# Cluster statistics of a random substitutional alloy

## Question

A fraction $x$ of the sites of a crystal lattice is occupied by solute atoms at random.

1. Find the distribution of the number of solute nearest neighbours of a site.
2. Find the probability that a solute atom belongs to an isolated cluster of $n$ solute atoms.
3. Evaluate it for single atoms and pairs on the face-centred cubic (fcc), body-centred cubic (bcc) and simple cubic (sc) lattices.
4. Apply the result to Mn on the cation sublattice of Cd$_{1-x}$Mn$_x$Te.

## Premises and conventions

- **Lattice.** The sites form an infinite Bravais lattice, so a lattice translation carries any site into any other. Each site has $z$ nearest neighbours.
- **Randomness.** Each site holds a solute atom with probability $x$ and a host atom with probability $1-x$, independently of all other sites, where $0<x<1$.
- **Connection.** Two solute atoms are connected if they are nearest neighbours. A cluster is a maximal set of solute atoms joined by chains of such connections.
- **Perimeter.** The perimeter of a set of sites consists of the sites outside the set that are nearest neighbours of at least one site in it. Their number is $t$, and each perimeter site is counted once.
- **Reference atom.** $P_n$ is the probability that a given solute atom belongs to a cluster of exactly $n$ atoms. The given atom is placed at the origin. Its presence is a condition and contributes no factor $x$.

## Solution

### Step 1. Neighbour counts

Choose $k$ particular neighbours of the origin. The probability that these hold solute atoms and the other $z-k$ hold host atoms is, by independence, $x^k(1-x)^{z-k}$. There are $\binom{z}{k}$ ways to choose the $k$ neighbours, and different choices exclude each other. Their probabilities therefore add:

$$
p(k)=\binom{z}{k}x^k(1-x)^{z-k},\qquad k=0,1,\dots,z .
$$

This is the binomial distribution. Since the occupation of the origin is independent of that of its neighbours, it holds for a solute atom and for a host atom at the centre alike.

For the mean and the variance, write $k=\sum_{i=1}^{z}s_i$, where $s_i=1$ if neighbour $i$ is a solute atom and $s_i=0$ otherwise. Each $s_i$ has mean $x$. Because $s_i^2=s_i$, its variance is $x-x^2=x(1-x)$. Means add, and variances of independent variables add, so

$$
\langle k\rangle=zx,\qquad \langle k^2\rangle-\langle k\rangle^2=zx(1-x).
$$

### Step 2. Probability of one particular cluster

Let $S$ be a particular connected set of $n$ sites that contains the origin, and let $t$ be the number of its perimeter sites. The following two statements are equivalent:

- (a) $S$ is the cluster of the solute atom at the origin.
- (b) The other $n-1$ sites of $S$ hold solute atoms, and all $t$ perimeter sites hold host atoms.

**From (a) to (b).** If $S$ is the cluster, all its sites hold solute atoms. A solute atom on a perimeter site would be connected to $S$ and would belong to the cluster too, which contradicts the assumption that $S$ is the whole cluster.

**From (b) to (a).** Since $S$ is connected and filled with solute atoms, it lies within the cluster of the origin. Suppose the cluster contained a further atom outside $S$. A chain of connected solute atoms would then lead from the origin to that atom. The first site of the chain outside $S$ is a nearest neighbour of a site in $S$, so it is a perimeter site. It would have to hold a solute atom, which contradicts (b).

Statement (b) fixes the occupation of $n-1$ sites as solute and of $t$ different sites as host. Independence gives

$$
\Pr(S)=x^{\,n-1}(1-x)^{t}.
$$

### Step 3. Sum over the embeddings

The origin belongs to one cluster only, so the events for different sets $S$ exclude each other. Let $G_{n,t}$ be the number of connected sets of $n$ sites with $t$ perimeter sites that contain the origin. This is the embedding count. Adding the probabilities gives

$$
\boxed{P_n=\sum_t G_{n,t}\,x^{\,n-1}(1-x)^{t}}
$$

The sum over $t$ is needed because sets with the same $n$ can have different perimeters.

The embedding count can be reduced to a count of shapes. Let $g_{n,t}$ be the number of connected sets with given $n$ and $t$ when sets that differ by a translation count as one, while differently oriented sets count separately. Each such shape can be shifted so that any one of its $n$ sites lies at the origin. The $n$ resulting sets are different, because no non-zero translation maps a finite set onto itself. Hence

$$
G_{n,t}=n\,g_{n,t}.
$$

**Check on a linear chain.** Here a cluster of $n$ atoms is a row with two perimeter sites, so $g_{n,2}=1$ and $G_{n,2}=n$. Differentiating the geometric series $\sum_{n\ge0}x^n=1/(1-x)$ gives $\sum_{n\ge1}n x^{n-1}=1/(1-x)^2$. Therefore

$$
\sum_{n=1}^{\infty}P_n=(1-x)^2\sum_{n=1}^{\infty}n\,x^{n-1}=1 ,
$$

as required for probabilities that cover all cases. Without the factor $n$ the sum would be $1-x$.

**Clusters per lattice site.** A site holds a solute atom belonging to a cluster of size $n$ with probability $xP_n$. Each such cluster occupies $n$ sites, so the number of these clusters per lattice site is

$$
\nu_n=\frac{xP_n}{n}.
$$

### Step 4. Single atoms

For $n=1$ the set is the origin itself. It has one embedding, and its perimeter consists of the $z$ neighbours. Thus

$$
P_1=(1-x)^z ,
$$

which agrees with $p(0)$ from Step 1.

### Step 5. Pairs

For $n=2$ the second atom can sit on any of the $z$ neighbours, so there are $z$ embeddings. On each of the three cubic lattices, the symmetry operations about a site carry any nearest neighbour into any other. All pairs therefore have the same perimeter $t_2$.

Each of the two atoms has $z-1$ neighbours besides its partner. If the two atoms have $m$ common neighbours, those sites appear in both lists and must be counted once. Hence

$$
t_2=2(z-1)-m,\qquad P_2=z\,x\,(1-x)^{t_2}.
$$

It remains to find $m$. Let $\mathbf d$ be the vector from the first atom to the second. A site at $\mathbf r$ is a common neighbour if both $\mathbf r$ and $\mathbf r-\mathbf d$ are nearest-neighbour vectors.

**fcc.** In units of half the cubic edge, the nearest-neighbour vectors are those with two components $\pm1$ and one component 0. There are $3\times4=12$ of them, and they are all the integer vectors of squared length 2. Take $\mathbf d=(1,1,0)$. The condition on $\mathbf r-\mathbf d$ is

$$
|\mathbf r-\mathbf d|^2=2-2\,\mathbf r\cdot\mathbf d+2=2
\quad\Longrightarrow\quad \mathbf r\cdot\mathbf d=r_1+r_2=1 .
$$

With components limited to $0$ and $\pm1$, one of $r_1,r_2$ is 1 and the other is 0. The third component must then be $\pm1$. This leaves

$$
(1,0,1),\quad(1,0,-1),\quad(0,1,1),\quad(0,1,-1),
$$

so $m=4$ and $t_2=2\times11-4=18$.

**bcc.** In units of half the cubic edge, the nearest-neighbour vectors are $(\pm1,\pm1,\pm1)$, so $z=8$. If $\mathbf r$ and $\mathbf d$ are both of this kind, all components of $\mathbf r-\mathbf d$ are even. It is then not a nearest-neighbour vector. Thus $m=0$ and $t_2=2\times7=14$.

**sc.** In units of the cubic edge, the nearest-neighbour vectors have one component $\pm1$ and two components 0, so $z=6$. The sum of the components is odd for $\mathbf r$ and for $\mathbf d$, hence even for $\mathbf r-\mathbf d$. This is again not a nearest-neighbour vector. Thus $m=0$ and $t_2=2\times5=10$.

The results are:

| Lattice | $z$ | $m$ | $t_2$ | Single atoms, $P_1$ | Pairs, $P_2$ |
|---|---|---|---|---|---|
| fcc | 12 | 4 | 18 | $(1-x)^{12}$ | $12x(1-x)^{18}$ |
| bcc | 8 | 0 | 14 | $(1-x)^{8}$ | $8x(1-x)^{14}$ |
| sc | 6 | 0 | 10 | $(1-x)^{6}$ | $6x(1-x)^{10}$ |

**Relation to the neighbour count.** A solute atom in an isolated pair has exactly one solute neighbour, which has probability $p(1)=zx(1-x)^{z-1}$. In addition, the $z-1-m$ neighbours of the partner that are not yet accounted for must hold host atoms. The product is

$$
P_2=p(1)\,(1-x)^{z-1-m},
$$

and its exponent adds up to $2(z-1)-m=t_2$. The condition $k=1$ alone is not sufficient for an isolated pair, because the partner may have further solute neighbours.

### Step 6. Check of the perimeter by normalisation

The perimeter $t_2$ can be tested by an independent count of triples.

A cluster of four or more atoms, finite or infinite, contains a connected set of four sites that includes the origin. One finds such a set by starting at the origin and adding connected atoms one at a time. The number $G_4$ of connected four-site sets through the origin is finite, and each is filled with probability $x^3$, given the atom at the origin. The probability of a cluster of four or more atoms is therefore at most $G_4x^3$, and

$$
P_1+P_2+P_3=1+O(x^3).
$$

Expanding the first two terms to second order gives

$$
P_1+P_2=1-zx+\frac{z(z-1)}{2}x^2+zx-z\,t_2x^2+O(x^3).
$$

The linear terms cancel. For triples, $P_3=G_3x^2+O(x^3)$, where $G_3$ is the number of connected three-site sets through the origin, whatever their perimeter. The second-order terms must cancel as well, so

$$
G_3=z\,t_2-\frac{z(z-1)}{2}.
$$

Now count the triples directly. There are two exclusive cases.

- **Both other sites are neighbours of the origin.** There are $z(z-1)/2$ such sets, whether or not the two other sites are neighbours of each other.
- **Exactly one other site is a neighbour of the origin.** It can be chosen in $z$ ways. The third site is one of its $z-1$ neighbours besides the origin, but not one of the $m$ that are also neighbours of the origin. This gives $z(z-1-m)$ sets.

Hence

$$
G_3=\frac{z(z-1)}{2}+z(z-1-m).
$$

Equating the two expressions for $G_3$ and dividing by $z$ gives $t_2=2(z-1)-m$, in agreement with Step 5. The values of $G_3$ are 150 for fcc, 84 for bcc and 45 for sc.

### Step 7. Composition with the largest pair fraction

Differentiating $P_2=zx(1-x)^{t_2}$ gives

$$
\frac{dP_2}{dx}=z(1-x)^{t_2-1}\left[1-(t_2+1)x\right].
$$

For $0<x<1$ the factor in front of the bracket is positive. The derivative is positive below $x=1/(t_2+1)$ and negative above it, so the pair fraction is largest at

$$
x_{\max}=\frac{1}{t_2+1}.
$$

This is $1/19$ for fcc, $1/15$ for bcc and $1/11$ for sc.

Step 7 is illustrated by the plot of the pair fraction $P_2$ against $x$, with $z$ and $t_2$ fixed for each lattice at the values in the table of Step 5. The maximum shifts to larger $x$ from fcc to bcc to sc, and the fcc lattice reaches the highest pair fraction. Beyond its maximum each curve falls, most slowly for sc.

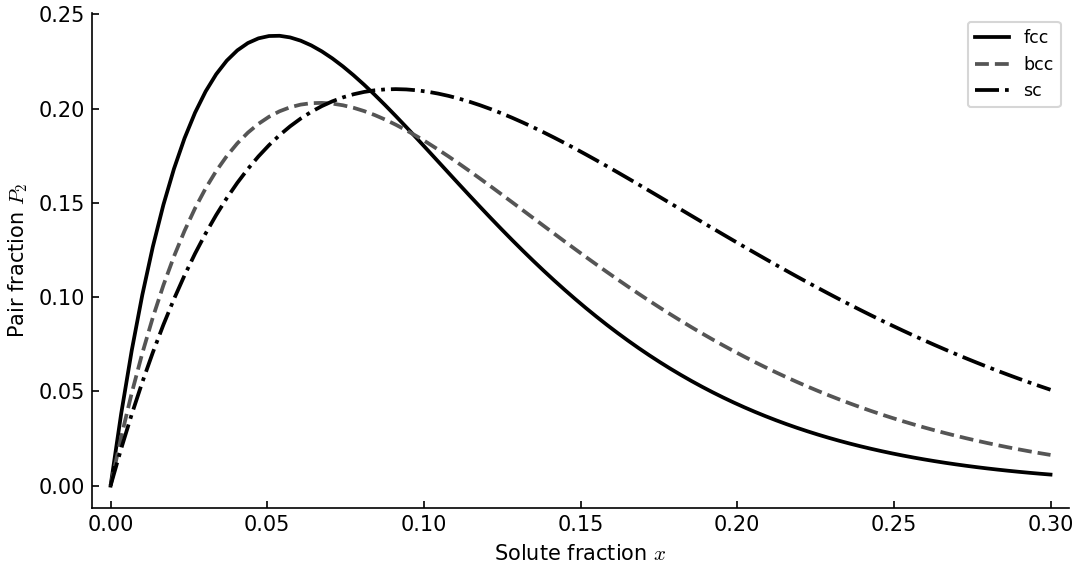

## Numerical illustration: Mn in Cd$_{1-x}$Mn$_x$Te

The Mn atoms replace Cd on the fcc cation sublattice. The premises are applied to this sublattice: each cation site holds Mn with probability $x$, independently of the others, and two Mn atoms are connected if they occupy nearest-neighbour cation sites. The Te sites take no part in the count. The fcc row of the table then applies, with $z=12$ and $t_2=18$.

Take the composition $x=$ 0.05.

- **Mean number of Mn neighbours:** $zx=$ 0.600.
- **Single Mn atoms:** $P_1=(1-x)^{12}=$ 0.540.
- **Mn atoms in isolated pairs:** $P_2=12x(1-x)^{18}=$ 0.238.
- **Mn atoms in clusters of three or more:** $1-P_1-P_2=$ 0.221.

More than half of the Mn atoms are thus single, although the mean number of Mn neighbours also exceeds one half. The probability of having exactly one Mn neighbour is $p(1)=$ 0.341. It exceeds $P_2$ because it includes atoms whose one Mn neighbour is connected to further Mn atoms.

The number of isolated pairs per cation site is $\nu_2=xP_2/2=$ 0.00596. The chosen composition lies below $x_{\max}=1/19=$ 0.0526, so in this random alloy a small increase of the Mn content raises the fraction of Mn atoms in isolated pairs.